Second-order loss of dissolved oxygen by diffusion-limited pairing

Statement

Let oxygen atoms dissolved in silicon diffuse independently, each with diffusion coefficient D, and let two of them bind irreversibly into a dimer when their centres come to a distance R. Let C(t) be the number of unpaired atoms per unit volume and C₀ its value at t = 0. Under premises P1 to P5 below, and for times long compared with t* = R²/(2πD),

dC/dt = −8πRD C².   (1)

In the dilute limit, in which ε = √(C₀R³) tends to zero, the concentration is

C(t) = C₀/(1 + 8πRD C₀t),   (2)

and half of the oxygen has paired after the time

τ = 1/(8πRD C₀).   (3)

This half-life is inversely proportional to the initial oxygen content and to the diffusion coefficient. At finite ε the same premises give

C₀/C(t) = 1 + t/τ + 4ε√(t/τ),   (4)

and the concentration (2) exceeds that of (4) by a factor of at most 1 + 2ε.

Premises and conventions

P1. Medium. The crystal is an unbounded, homogeneous, isotropic continuum at constant temperature. The oxygen is uniformly distributed on average.

P2. Motion. Each unpaired atom diffuses independently with the same constant coefficient D, which refers to a single atom moving relative to the crystal. No force acts between atoms farther apart than R.

P3. Capture. Two atoms pair at their first approach to the centre-to-centre distance R. The dimer does not dissociate, captures no further atom and does not hinder diffusion. Unpaired oxygen has no other source or sink.

P4. Initial state. At t = 0 no two unpaired atoms are closer than R, and their positions are uncorrelated at larger separations.

P5. Closure. Each of two given atoms is captured by third atoms at the same rate as an average atom, whatever the separation of the two. This mean-field premise replaces three-atom correlations by the mean loss rate.

The rate coefficient k is defined by the loss of atoms, dC/dt = −kC². The number of dimers formed per unit volume is written P.

Proof

Step 1. The pair density.

Let ρ(r₁, r₂, t) d³r₁ d³r₂ be the mean number of ordered pairs of distinct unpaired atoms with the first in the volume element at r₁ and the second in that at r₂. By P1, ρ depends on the positions through the distance r = |r₁ − r₂|. Define the pair correlation function g by

ρ = C(t)² g(r, t),

so that g = 1 for uncorrelated atoms.

For r > R the pair density changes because both atoms diffuse and because either may be captured by a third atom. An average atom is lost at the rate w = −(1/C) dC/dt. By P5 this rate applies to each of the two, so

∂ρ/∂t = D(∇₁² + ∇₂²)ρ − 2wρ.   (5)

Differentiating ρ = C²g gives ∂ρ/∂t = C² ∂g/∂t − 2wρ. The terms in w cancel between the two sides of (5), leaving

∂g/∂t = D(∇₁² + ∇₂²)g.

The equation for g therefore does not contain the falling concentration.

Step 2. Relative motion.

Introduce the separation vector x = r₁ − r₂ and the midpoint X = (r₁ + r₂)/2, with gradients ∇ and ∇′ respectively. The chain rule gives ∇₁ = ∇ + ½∇′ and ∇₂ = −∇ + ½∇′. The cross terms cancel in the sum of squares:

∇₁² + ∇₂² = 2∇² + ½∇′².

Since g does not depend on X, the separation diffuses with the coefficient 2D. With spherical symmetry,

∂g/∂t = 2D (1/r²) ∂/∂r (r² ∂g/∂r),   r > R.   (6)

Capture at first approach (P3) makes the sphere r = R absorbing, so g(R, t) = 0. By P4, g(r, 0) = 1 for r > R, and g tends to 1 as r → ∞ at any finite time.

Step 3. Solution for the correlation function.

Put u = r(1 − g). Equation (6) becomes the one-dimensional diffusion equation

∂u/∂t = 2D ∂²u/∂r²,

with u(R, t) = R and u(r, 0) = 0. Seek u as a function of z = (r − R)/L, where L = √(8Dt). With primes on u denoting derivatives with respect to z, the left side is −z u′/(2t) and the right side is u″/(4t). Hence u″ + 2z u′ = 0, and u′ is proportional to exp(−z²). The boundary condition requires u = R at z = 0, and the initial condition requires u → 0 as z → ∞. These select u = R erfc z, where erfc is the complementary error function. Thus

g(r, t) = 1 − (R/r) erfc[(r − R)/√(8Dt)].   (7)

At fixed r this tends to the stationary profile 1 − R/r as t → ∞.

Step 4. Flux into the capture sphere.

By Fick's law for the relative motion, the inward flux density of ordered pairs is 2D C² ∂g/∂r. The derivative of erfc z at z = 0 is −2/√π, so (7) gives at r = R

∂g/∂r = 1/R + 1/√(2πDt).

Multiplying the flux density by the area 4πR² gives the number of ordered pairs that reach contact per unit volume and time. Write it as k(t)C², with

k(t) = 8πRD [1 + R/√(2πDt)] = 8πRD [1 + √(t*/t)].   (8)

Step 5. Counting identical atoms.

One encounter of atoms i and j appears twice among the ordered pairs, as (i, j) and as (j, i). Dimers therefore form at the rate

dP/dt = ½ k(t) C².

Each dimer removes two unpaired atoms, so dC/dt = −2 dP/dt, or

dC/dt = −k(t) C².   (9)

The function k(t) is thus the rate coefficient defined above. For t ≫ t* the bracket in (8) tends to 1, and (9) becomes (1). The coefficient 8πRD is the product of four factors: 4πRD for capture by a fixed sphere, 2 for the motion of both partners, ½ for the counting of identical partners, and 2 for the atoms lost in each event. In the same limit dimers form at the rate 4πRD C².

Step 6. Integration.

Equation (9) is equivalent to d(1/C)/dt = k(t). The singularity of (8) at t = 0 is integrable, and integration from 0 to t gives

1/C = 1/C₀ + 8πRDt + 8R²√(2πDt).   (10)

Multiply by C₀ and set s = t/τ, with τ defined by (3). The second term on the right becomes s. Because 2πDτ = 1/(4RC₀), the third becomes

8R²C₀ √[s/(4RC₀)] = 4√(C₀R³) √s = 4ε√s.

This proves (4).

Step 7. The dilute limit.

Let C₂ and C₄ denote the concentrations given by (2) and (4) at the same time. Their ratio is

C₂/C₄ = 1 + 4ε√s/(1 + s).   (11)

From (1 − √s)² ≥ 0 it follows that 2√s ≤ 1 + s, with equality at s = 1. The ratio therefore lies between 1 and 1 + 2ε for all t ≥ 0, and (4) tends to (2) uniformly in time as ε → 0. Setting C = C₀/2 in (2) gives t = τ, which proves (3).

At finite ε the half-life t½ follows from s + 4ε√s = 1. This is a quadratic in √s whose positive root is √(1 + 4ε²) − 2ε, so

t½ = τ [√(1 + 4ε²) − 2ε]² = τ [1 − 4ε + O(ε²)].   (12)

This completes the proof.

Consequences

By (2), 1/C is a linear function of time with slope 8πRD, independent of C₀. Since R and D enter (2) through their product, a decay curve of this form determines RD and does not separate the two factors.

The concentration reaches C₀/2ⁿ at t = (2ⁿ − 1)τ, so successive halvings take τ, 2τ, 4τ and so on. For t ≫ τ the concentration approaches 1/(8πRDt), whatever the initial content.

Conservation of atoms, C + 2P = C₀, gives the dimer concentration in the dilute limit:

P(t) = (C₀/2) t/(τ + t).   (13)

If P2 is relaxed to allow a spatially uniform D(t), dividing (6) and (9) by D(t) turns them into equations in the variable θ = ∫₀ᵗ D(t′) dt′. Equations (2) and (10) then hold with Dt replaced by θ. In particular, a treatment of duration t with D raised by a constant factor η pairs as much oxygen as one of duration ηt without the enhancement.

Numerical illustration

Consider a model of silicon held at 350 °C in a hydrogen plasma. Hydrogen is assumed to multiply the oxygen diffusion coefficient by a constant factor η throughout the region considered, leaving R and P1 to P5 unchanged. The assumed parameters are a capture radius R = 0.5 nm, a hydrogen-free coefficient D₀ = 5 × 10⁻²² cm²/s at this temperature, and η = 1000. The results below belong to this model. The initial content is C₀ = 10¹⁸ cm⁻³ and the treatment lasts 100 h.

The enhanced coefficient is D = ηD₀ = 5.00 × 10⁻¹⁹ cm²/s, which gives

8πRD = 6.28 × 10⁻²⁵ cm³/s,

τ = 1.59 × 10⁶ s = 442 h.

With D₀ in place of D the half-life (3) is 4.42 × 10⁵ h. With the enhanced D and half the initial content it is 884 h.

At the end of the treatment t/τ = 0.226. Equation (2) leaves C = 8.16 × 10¹⁷ cm⁻³ unpaired, and (13) gives P = 9.22 × 10¹⁶ cm⁻³. 

For these parameters t* = 796 s and ε = 0.0112. Equation (4), which retains the initial transient, gives C = 8.02 × 10¹⁷ cm⁻³ at the end of the treatment. The value from (2) exceeds this by 1.7 %, within the bound 2ε = 2.2 % of Step 7. By (4), the fraction of the oxygen that has paired is 19.8 %, against 0.090 % after the same time without hydrogen. The half-life (12) is 423 h, which is 4.4 % shorter than τ.

The treatment time t runs along a logarithmic axis in the plot of the unpaired concentration C, where (2) and (4) nearly coincide for R = 0.5 nm, η = 1000 and C₀ = 10¹⁸ cm⁻³. Halving the initial content lengthens the half-life (3) from 442 h to 884 h, and the curve merges with the first two at long times. Without hydrogen (η = 1) the decay (2) keeps its shape but takes 1000 times as long.

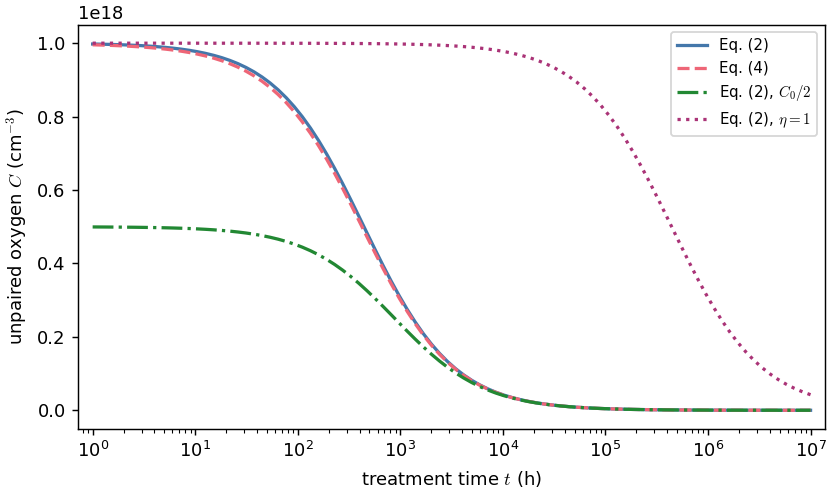

